Dear colleague,

Your dot electron couples to two ²⁹Si nuclei with $A_1=$ 400 kHz and $A_2=$ 150 kHz. How does the gate's phase error respond when you change one thing at a time?

**Baseline.** I take both couplings positive and of the form $A_jI_{jz}S_z$, a square pulse in the rotating-wave approximation, and no decoherence. The electron starts in $\downarrow$. The drive sits on the highest line, nuclear state $\uparrow\uparrow$. With $\delta$ the line frequency minus the drive frequency, each nuclear state sees

$$H/h=\tfrac12(\delta\,\sigma_z+\Omega\,\sigma_x),\qquad T=1/\Omega .$$

On resonance the electron turns by $2\pi$ and the state gains phase $\pi$. Elsewhere, with $x=\delta/\Omega$ and $r=\sqrt{1+x^2}$, the amplitude to remain in $\downarrow$ is $\cos\pi r+i(x/r)\sin\pi r$, and the flip probability is $p=\sin^2(\pi r)/r^2$. The loop closes at $r=m$, an integer above 1, so $|\delta|=\Omega\sqrt{m^2-1}$. Dividing out the undriven factor $e^{i\pi x}$, which single-nucleus $z$ rotations absorb up to a global phase, leaves $(-1)^me^{-i\pi x}=e^{i\theta}$ with

$$\theta=\operatorname{sgn}(\delta)\,\pi\left[m-\sqrt{m^2-1}\right].$$

The nearest line, $\uparrow\downarrow$, has $\delta=-A_2$. Choosing $m=2$ gives $\Omega=$ 86.6 kHz, $T=$ 11.5 µs and $\theta=$ −48.2°. An ideal gate would have $\theta=0$.

**Change 1: weaken the drive until $m=8$.**

*Reasoning.* The bracket equals $1/(m+\sqrt{m^2-1})$, which tends to $1/(2m)$, or $\Omega/(2|\delta|)$, for large $m$. The error keeps its sign and should shrink roughly fourfold, at the price of a longer pulse.

*Calculation.* $\theta=$ −11.3°, smaller by a factor 4.27, while $T$ grows to 52.9 µs.

The phase error shrinks quickly with the first increases in pulse duration, then ever more slowly. The points show $\theta$ for $\uparrow\downarrow$ at the closures $m=2$ to $8$, with the drive on the $\uparrow\uparrow$ line and $A_2$ fixed at 150 kHz. The weak-drive limit, $\theta\approx-\pi/(2A_2T)$, overstates the size of the error for the shortest pulse and nearly coincides with the points for the longest ones.

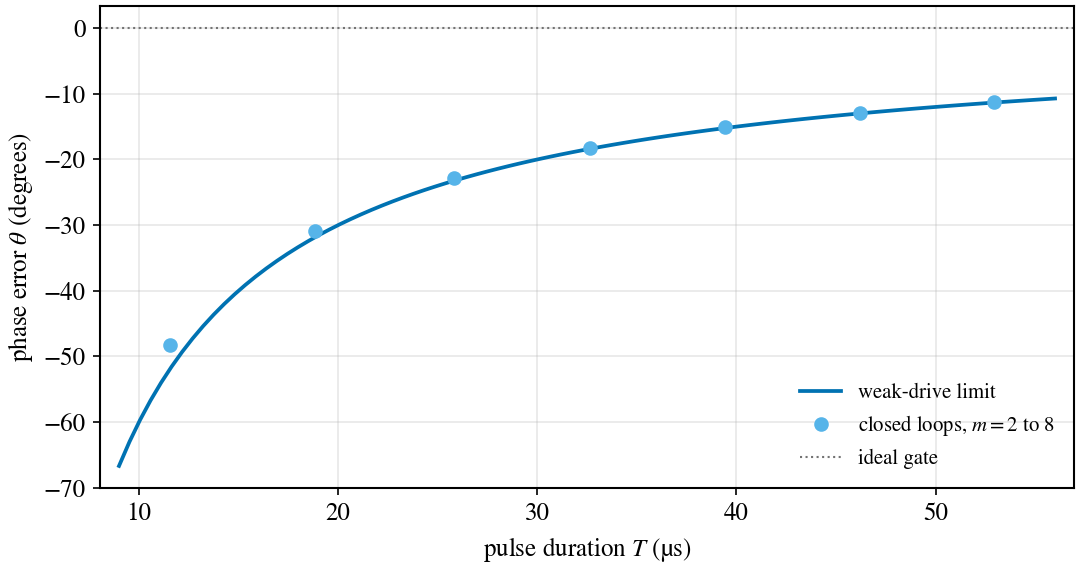

The two remaining lines, at $\delta=-A_1$ and $-(A_1+A_2)$, do not close at either setting. Their flip probabilities are 2.58 % and 2.30 % at $m=2$, and 0.0701 % and 0.0161 % at $m=8$. The weaker drive therefore also brings these states closer to closure.

**Change 2: drive the lowest line, $\downarrow\downarrow$, at $m=2$.**

*Reasoning.* The phase $\pi$ moves to $\downarrow\downarrow$. Its nearest neighbour, $\downarrow\uparrow$, now lies above the drive, so $\delta=+A_2$. The error reverses sign and keeps its size.

*Calculation.* $\theta=$ 48.2°.

**Change 3: let $A_2$ rise by 2 %.** Keep $\Omega$ and $T$ at their $m=2$ values and retune the drive to the $\uparrow\uparrow$ line.

*Reasoning.* The loop on $\uparrow\downarrow$ now misses closure, so the formula for $\theta$ at integer $m$ no longer applies. Differentiating the phase of the full amplitude at closure gives $d\theta/dx=-\pi(1-x^2/m^2)=-\pi/m^2$. For a fractional rise $\epsilon$, $dx=-\epsilon\sqrt{m^2-1}$, hence

$$\Delta\theta\approx\frac{\pi\epsilon\sqrt{m^2-1}}{m^2},\qquad p\approx\left[\frac{\pi\epsilon(m^2-1)}{m^2}\right]^2 .$$

The negative phase moves towards zero by about 1.56°, linearly in $\epsilon$. The flip probability rises quadratically, to about 0.222 %.

*Calculation.* The full amplitude gives $\Delta\theta=$ 1.52° and $p=$ 0.216 %. A fall in $A_2$ would reverse the first-order phase change, but $p$ would still rise.

With best wishes,

Your theorist